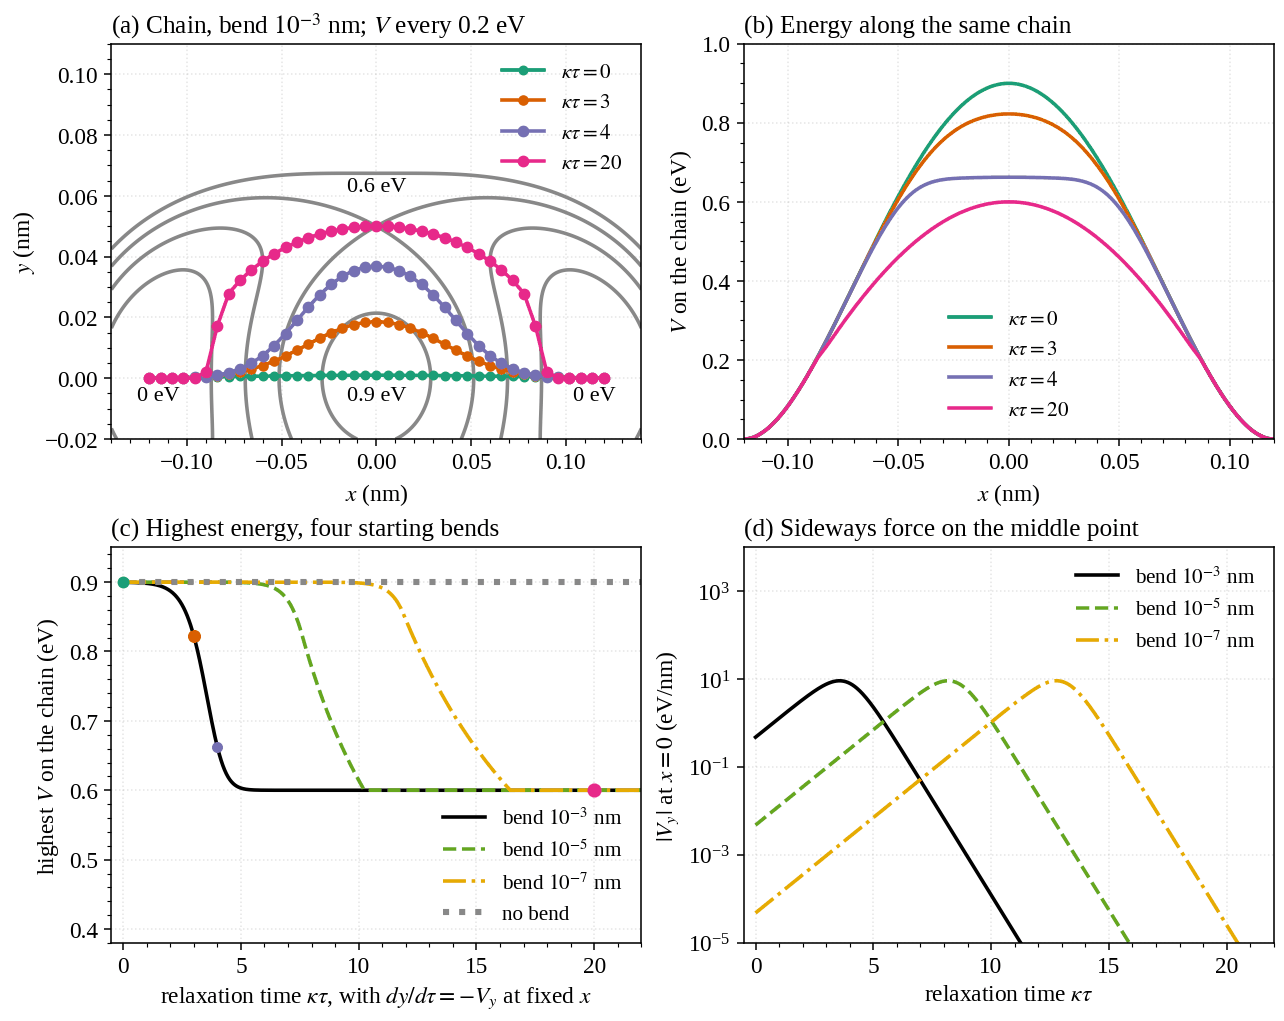

Hi Nomvula,

Use a starting bend of $10^{-3}$ nm with your stopping force of 0.1 eV/nm on the middle point. Don't go below about $2\times10^{-4}$ nm.

To see why, lay a ruler across panel (d) at $10^{-1}$ eV/nm. Only one of the three curves starts above it. The other two chains would pass the test before their first step, and panel (c) shows which barrier they would report.

The lower limit comes from the midpoint's sideways curvature, $-\kappa$, with $\kappa=480$ eV/nm² in this two-dimensional model potential. A small bend $y_0$ feels an outward force $\kappa y_0$, so the run gets going only if $y_0>0.1/480\approx2.1\times10^{-4}$ nm. For your own system, put in its curvature. With no bend the force is exactly zero, and no tolerance helps.

Tightening the tolerance would also rescue the small bends, but you pay in relaxation time $\tau$. The bend first grows as $e^{\kappa\tau}$, so a start 100 times smaller adds $\ln 100\approx4.6$ to $\kappa\tau$. You can check that against the spacing of the peaks in (d).

You pay again on the way down. The force finally dies away as $e^{-2\kappa\tau}$, so a tolerance 100 times tighter adds another 2.3. Take the yellow chain: its tolerance must lie below its starting force, about $5\times10^{-5}$ eV/nm, and the curve doesn't fall back to that level until $\kappa\tau\approx20$. The black chain comes back down to your ruler at about 6.6, and its energy in (c) is already flat at 0.60 eV. That plateau is the barrier to quote.

These chains relax only in $y$, at fixed $x$, so carry over the force criterion to your path code, not the step count. And check that the Hessian at the final top has exactly one negative eigenvalue.

Best,
Tomasz